Take a model insulator with fixed levels, and let its filled orbitals relax by steepest descent. Close to the minimum, mixing an empty level into a filled one costs energy in proportion to their separation. These separations run from the gap $\Delta$ up to $\Delta+B$, where $B$ is the sum of the two band widths.

A fixed step of suitable length shrinks every error amplitude at least by the factor

$$\frac{(\Delta+B)-\Delta}{(\Delta+B)+\Delta}=\frac{1}{1+2\Delta/B}.$$

A line search does at least as well in each step. The excess energy goes as the amplitude squared, so a reduction to $10^{-10}$ is guaranteed after

$$k=\frac{\ln 10^{10}}{2\ln(1+2\Delta/B)}$$

steps, rounded up. For small $u=2\Delta/B$, $1/\ln(1+u)\approx 1/u+1/2$. Hence

$$k\approx 5.76\,\frac{B}{\Delta}+5.76 .$$

The first term belongs to the bands. What the exact $k$ adds to it is a nearly constant toll: 5.76 steps for tiny gaps, still 5.1 at $\Delta=B/2$. Only for wider gaps does it fall below five.

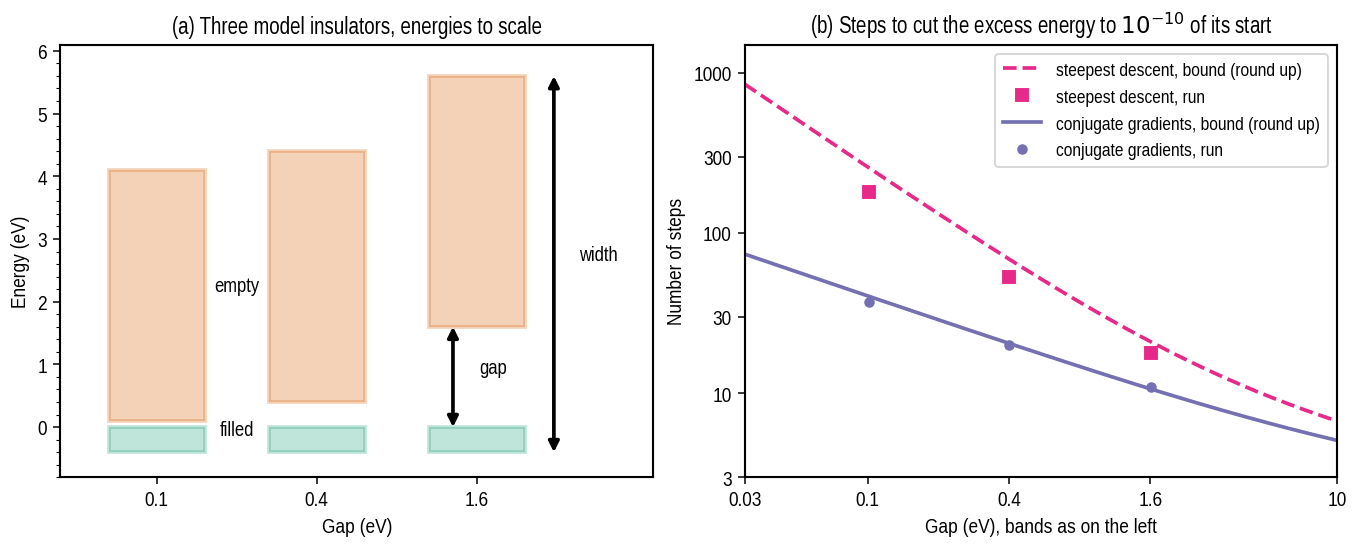

**Test.** Get $B$ from panel (a) by adding the heights of one green and one orange box. At the left edge of panel (b), where $\Delta=0.03$ eV, the first term alone then gives about 845. Compare that with the start of the dashed curve: the toll is lost in the thickness of the line.

At 1.6 eV the first term gives only 16. The dashed curve passes visibly higher, and a toll of 5.76 makes up the difference to within one step. The squares, which are actual runs, lie below the curve because the bound must cover the worst start.

**Scale.**

- Below about 0.5 eV the toll is less than a tenth of the estimate, and halving the gap nearly doubles the bound.
- The green band hardly matters: shrinking it to a single level would lower $B$, and with it the first term, by only 9%.
- The choice of method matters most at small gaps. At 0.03 eV the solid curve for conjugate gradients lies more than tenfold below the dashed one. At 10 eV the two curves end less than two steps apart.